LATEX-EQUIVALENT DIAMETER OF A SMALL PARTICLE

1. Statement

A dark-field inspection tool assigns to a particle the diameter d_eq of the latex sphere that would send the same power to the detector. Let a homogeneous sphere of diameter d and relative permittivity ε lie on a surface, and let the calibration spheres have relative permittivity ε_L. In the Rayleigh limit, with identical surface and collection factors for both kinds of sphere,

d_eq = d (|K| / |K_L|)^(1/3),   K = (ε − 1)/(ε + 2),   K_L = (ε_L − 1)/(ε_L + 2).   (1)

Equation (1) follows from the signal law

S = G d⁶ |K|²,   (2)

in which G depends on the wavelength, the illumination, the surface and the detector, but not on the diameter or permittivity of the sphere. For a latex sphere the signal is G d_eq⁶ |K_L|². This grows strictly with d_eq when G > 0 and ε_L ≠ 1, so the equality of the two signals has one positive solution. Taking the sixth root of

d_eq⁶ |K_L|² = d⁶ |K|²   (3)

gives (1). The exponent 1/3 arises because the signal contains the sixth power of the diameter and the second power of |K|.

2. Conventions and conditions

Fields vary as exp(−iωt), so an absorbing sphere has Im ε > 0. SI units are used, and complex field amplitudes are peak values. The ambient is vacuum with wavelength λ and wavenumber k = 2π/λ = ω/c. The spheres are isotropic and nonmagnetic. Their refractive index relative to vacuum is m = √ε, with Im m ≥ 0. The radius is a = d/2, and the size parameter is x = ka = πd/λ. Each permittivity either has a positive imaginary part or is real and positive, and neither equals 1.

The Rayleigh limit means x → 0 at fixed ε, so that |m|x → 0 as well. The same limit is taken for the latex sphere.

The field that excites a sphere is denoted E_e. It is the sum of the incident plane wave and its reflection at the bare surface. The field that the sphere itself sends to the surface and receives back is left out of E_e; this is part of the premise of identical surface factors. The phase difference between the height of the sphere's centre and the surface plane tends to zero with ka. Hence E_e has the same limiting value for both spheres.

3. Worked case: a model metal particle

Take λ = 355 nm. The model metal has an assumed permittivity ε = 4 + 18i, and the model latex has an assumed permittivity ε_L = 2.7. All results in this section belong to this model. The definitions in (1) give

|K| = 0.962,   |K_L| = 0.362,   d_eq/d = 1.385.

A metal sphere of diameter 20 nm is therefore reported as a latex sphere of 27.7 nm. At equal diameter, the metal sphere gives 7.07 times the signal of the latex sphere.

The inverse reading is d = d_eq (|K_L|/|K|)^(1/3). A reported diameter of 30 nm belongs to a model metal sphere of 21.7 nm.

4. First derivation: static polarisation and dipole radiation

The field problem

In the Rayleigh limit the exciting field is uniform across the sphere, and the fields near the sphere obey curl E = 0 and div(εE) = 0. Put the origin at the centre of the sphere and the polar axis along one Cartesian component of E_e. The other components follow by linearity.

The potential must be finite at the centre and must approach that of the uniform field far from the sphere on the scale of a. The boundary data contain cos θ alone. The solution therefore has the form

inside:   V = −E_i r cos θ,
outside:   V = −E_e r cos θ + p cos θ/(4πε₀r²).   (4)

Here E_i is the internal field and p is the induced dipole moment. Write q = p/(4πε₀a³). Continuity of V at r = a requires

E_i = E_e − q.   (5)

Continuity of the radial displacement requires

εE_i = E_e + 2q.   (6)

Insert (5) into (6):

ε(E_e − q) = E_e + 2q,
(ε − 1)E_e = (ε + 2)q,
q = K E_e.

The dipole moment is thus

p = 4πε₀a³K E_e = (π/2)ε₀d³K E_e.   (7)

The internal field is E_i = (1 − K)E_e = 3E_e/(ε + 2). Multiplying the polarisation ε₀(ε − 1)E_i by the volume 4πa³/3 gives (7) again.

The collected power

An oscillating dipole p in vacuum has the far field

E(n) = k² exp(ikR)/(4πε₀R) [p − n(n·p)],   (8)

where n is the unit vector towards the observer and R is the distance. A linear surface adds a reflected wave, which is also linear in p. A linear analyser or collecting optic keeps this linearity. The field that counts at the detector can therefore be written

E_det(n) = k² exp(ikR)/(4πε₀R) M(n)p.   (9)

The matrix M contains the surface and collection factors. The exciting field is likewise linear in the incident field, E_e = N E₀. In the Rayleigh limit M and N are the same for the two spheres by the premises of section 2.

The time-averaged power per area is ε₀c|E_det|²/2. Integrating it over the collected solid angle Ω gives

S = (ε₀c/2) ∫ |E_det|² R² dΩ
  = ck⁴/(32π²ε₀) ∫ |M p|² dΩ.   (10)

Substitute (7), written as the vector p = (π/2)ε₀d³K N E₀. The square of its prefactor is π²ε₀²d⁶|K|²/4, so

S = [ε₀ck⁴/128 ∫ |M N E₀|² dΩ] d⁶|K|².   (11)

The bracket is G. This proves (2), and (3) then gives (1).

The free sphere

Without a surface or analyser, N is the identity and M projects p onto the plane normal to n. For linear polarisation and collection over all directions,

∫ |M N E₀|² dΩ = |E₀|² 2π ∫₀^π sin³θ dθ = (8π/3)|E₀|².

Divide S by the incident irradiance ε₀c|E₀|²/2. The scattering cross-section is

σ = (8π/3)k⁴a⁶|K|² = (2π⁵/3)(d⁶/λ⁴)|K|².   (12)

For the model metal sphere of 20 nm this is 0.760 nm² in free space.

5. Second derivation: matching of spherical waves

The electric dipole wave

This derivation starts from the full Maxwell equations at finite x and takes the Rayleigh limit at the end. Consider the electric dipole wave with its axis along one component of E_e. Its magnetic field is azimuthal:

H_φ = u(r) sin θ / r.

The Maxwell equation curl H = −iωε₀εE gives a tangential electric field proportional to u′(r)/(εr). The wave equation becomes

u″ + (εk² − 2/r²)u = 0,

with ε = 1 outside. Its solution that is regular at the origin is ψ(z) = sin z/z − cos z. Its outgoing solution is ξ(z) = −exp(iz)(1 + i/z). The argument z is kr outside and mkr inside. Therefore

outside:   u = Aψ(kr) + Bξ(kr),
inside:   u = Cψ(mkr).

The amplitude A describes the exciting wave, and B describes the scattered wave. Tangential H and tangential E are continuous at r = a. Hence

Aψ(x) + Bξ(x) = Cψ(mx),   (13)
Aψ′(x) + Bξ′(x) = Cψ′(mx)/m.   (14)

Primes here denote derivatives with respect to the argument. The factor 1/m in (14) is the m from the chain rule divided by ε = m². Multiply (13) by ψ′(mx), multiply (14) by mψ(mx), and subtract. The amplitude C drops out, leaving B = −a₁A with

a₁ = [mψ(mx)ψ′(x) − ψ(x)ψ′(mx)] / [mψ(mx)ξ′(x) − ξ(x)ψ′(mx)].   (15)

The small-sphere limit

The leading terms for small arguments are

ψ(z) → z²/3,   ψ′(z) → 2z/3,   ξ(z) → −i/z,   ξ′(z) → i/z².

The numerator of (15) becomes

m(m²x²/3)(2x/3) − (x²/3)(2mx/3) = (2m/9)(m² − 1)x³.

The denominator becomes

m(m²x²/3)(i/x²) + (i/x)(2mx/3) = (im/3)(m² + 2).

Their quotient, with m² = ε, is

a₁ → −(2i/3)x³K.   (16)

The factor K has now appeared without a static potential.

The other multipoles

Let l be the multipole order. The radial functions are ψ_l(z) = z j_l(z) and ξ_l(z) = z h_l(z), where j_l is the regular spherical Bessel function and h_l is the outgoing spherical Hankel function. For small z,

ψ_l → C_l z^(l+1),   ξ_l → −iD_l z^(−l),

with positive constants C_l and D_l. Electric waves obey (13) and (14) with these functions. The numerator of their coefficient starts as

C_l²(l + 1)m^l(m² − 1)x^(2l+1),

and the denominator tends to

iC_lD_l m^l(lε + l + 1).

The last bracket is nonzero under the conditions of section 2. The electric coefficient is therefore of order x^(2l+1), which is x⁵ for l = 2 and a higher power for larger l.

For magnetic waves u/r describes the tangential electric field, and u′/r describes the tangential magnetic field up to a factor common to both sides. The matching conditions are then (13) and

Aψ_l′(x) + Bξ_l′(x) = Cmψ_l′(mx).

Elimination of C gives the coefficient

b_l = [ψ_l(mx)ψ_l′(x) − mψ_l(x)ψ_l′(mx)] / [ψ_l(mx)ξ_l′(x) − mξ_l(x)ψ_l′(mx)].   (17)

The two leading terms of its numerator are both C_l²(l + 1)m^(l+1)x^(2l+1), and they cancel. The series of ψ_l advances in steps of z², so the remainder is of order x^(2l+3). The denominator tends to the nonzero value iC_lD_l(2l + 1)m^(l+1). Thus b₁ is of order x⁵, and the higher magnetic coefficients are of higher order.

The multipole amplitudes of the exciting plane waves about the centre stay finite as x → 0. The electric dipole, of order x³, therefore fixes the leading scattered field.

The signal

The amplitude A follows from the exciting field at the centre. Near r = 0, u → Ak²r²/3, so H_φ → (Ak²/3)r sin θ. The curl of this field is 2Ak²/3 along the axis. Since E = (i/ωε₀) curl H,

E_e = 2iAk²/(3ωε₀),   A = −3iωε₀E_e/(2k²).   (18)

Near the centre ψ_l varies as r^(l+1), so the electric field of a regular electric wave varies as r^(l−1) and that of a regular magnetic wave as r^l. At the centre the electric field of every regular multipole other than the electric dipoles therefore vanishes, and (18) holds for each Cartesian component of the exciting electric field there. This field is the same for both spheres by premise, and so are the amplitudes A for the three Cartesian axes.

The scattered amplitudes are B = −a₁A. The surface and the collecting optics map them linearly to the detector field. Every detector field component thus contains the common factor a₁, and the power is

S = F|a₁|²,   (19)

where F is the same for both spheres. Inserting (16) with x = πd/λ gives

S = F(4/9)(π/λ)⁶d⁶|K|².   (20)

This is (2) with G = (4/9)(π/λ)⁶F, and (3) again gives (1).

The absolute scale can be checked in free space. Far away |ξ| → 1, so |H_φ| = |B| sin θ/r. The radiated power is (μ₀c/2)(8π/3)|B|². With (18), E_e = E₀ and the incident irradiance ε₀c|E₀|²/2,

σ = (μ₀/ε₀)(8π/3)[9ω²ε₀²/(4k⁴)]|a₁|² = 6π|a₁|²/k².   (21)

The last step uses μ₀ε₀c² = 1 and ω = ck. Inserting (16) gives (8π/3)k⁴a⁶|K|², which equals (12). The two derivations therefore agree in the prefactor as well as in the dependence on d and K.

6. Finite size in the model

Equation (15) gives the signals before the limit x → 0 is taken. Keep the electric dipole alone, in free space, where the scattered power is proportional to |a₁|² by (21). Take d_eq from (1). The signal of the particle divided by that of its equivalent latex sphere is then

W = |a₁(πd/λ, √ε)|² / |a₁(πd_eq/λ, √ε_L)|².   (22)

By (16) and (1), W → 1 as x → 0. For the model of section 3 the values are as follows.

d = 10 nm:   d_eq = 13.85 nm, W = 1.006.
d = 20 nm:   d_eq = 27.71 nm, W = 1.024.
d = 30 nm:   d_eq = 41.56 nm, W = 1.054.

The departures of W from 1 measure the finite-size terms of a₁. They contain neither the other multipoles nor the surface.

7. Consequences

Direction of the sizing error. Equation (1) gives d_eq > d exactly when |K| > |K_L|. The model metal satisfies this inequality, so its diameter is overstated.

A bound. For any complex ε,

|ε + 2|² − |ε − 1|² = 3(2 Re ε + 1).   (23)

If Re ε > −1/2, the right side is positive and |K| < 1. Equation (1) then gives d_eq/d < |K_L|^(−1/3). For the model latex this bound is 1.404. The model metal meets the condition on Re ε, and its ratio lies below the bound.

The plot below shows d_eq/d from (1) against Re ε for three fixed values of Im ε, with the latex permittivity held at ε_L = 2.7. All three curves cross the level |K_L|^(−1/3) at Re ε = −1/2, lying above it to the left and below it to the right.

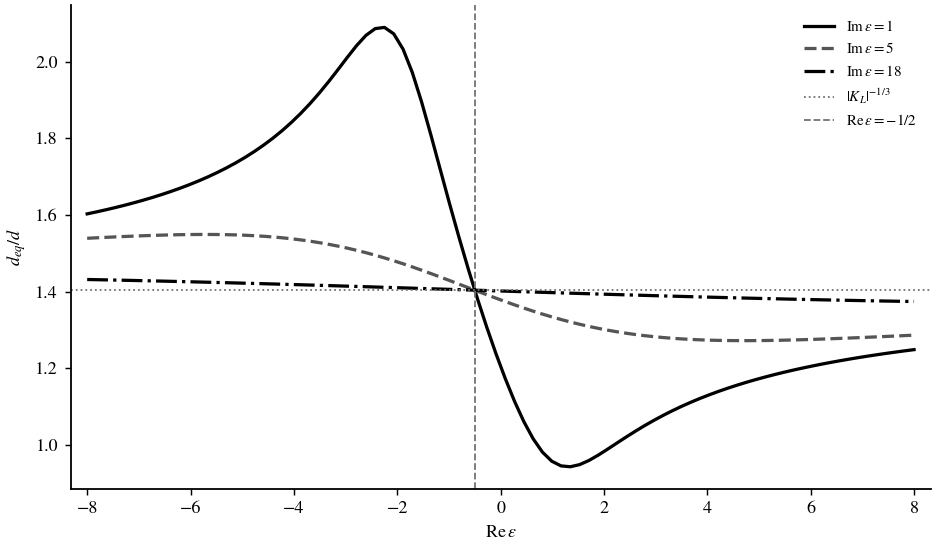

Sensitivity. At fixed d and K_L, differentiation of the logarithm of (1) gives δd_eq/d_eq = (1/3) δ|K|/|K|. A small relative error in |K| enters the reported diameter with one third of its size.

Unequal surface or collection factors. Let the particle have the factor gG and the latex sphere the factor G. Then (3) becomes d_eq⁶|K_L|² = g d⁶|K|², and

d_eq = d g^(1/6)(|K|/|K_L|)^(1/3).   (24)

Equation (1) is the case g = 1.

8. What each route assumes

Both routes assume homogeneous, isotropic, nonmagnetic spheres in vacuum, linear response, and the same wavelength, illumination and detector for particle and latex. Both use the premise that the surface and collection factors are identical, with no returned field of the sphere in E_e. Both compare the leading signals as x → 0 at fixed permittivities.

The first route takes the limit before it solves the field problem. It assumes that E_e is uniform over the sphere and that the near field is static. It then takes the far field of an oscillating dipole from (8). The static step leaves out the reaction of the radiated field on the dipole. This shows for real K: p is then in phase with E_e, so the power (ω/2) Im(p·E_e*) drawn from the exciting field vanishes, although the radiated power is positive. The missing term does not alter the leading amplitude in (16).

The second route assumes neither a static near field nor formula (8). It requires the Maxwell boundary conditions on a spherical surface and an expansion in spherical waves. The reaction of the radiated field is included in (15). For real m, write ξ = ψ + iη with η(z) = −cos z/z − sin z. Then a₁ = P/(P + iQ), where P is the numerator of (15) and Q is its denominator with ξ replaced by η. Both are real, so |a₁|² = Re a₁ at every x where P and Q are not both zero. The route discards the higher multipoles and the finite-size terms of a₁ when it takes x → 0, and thereby reaches the same signal law.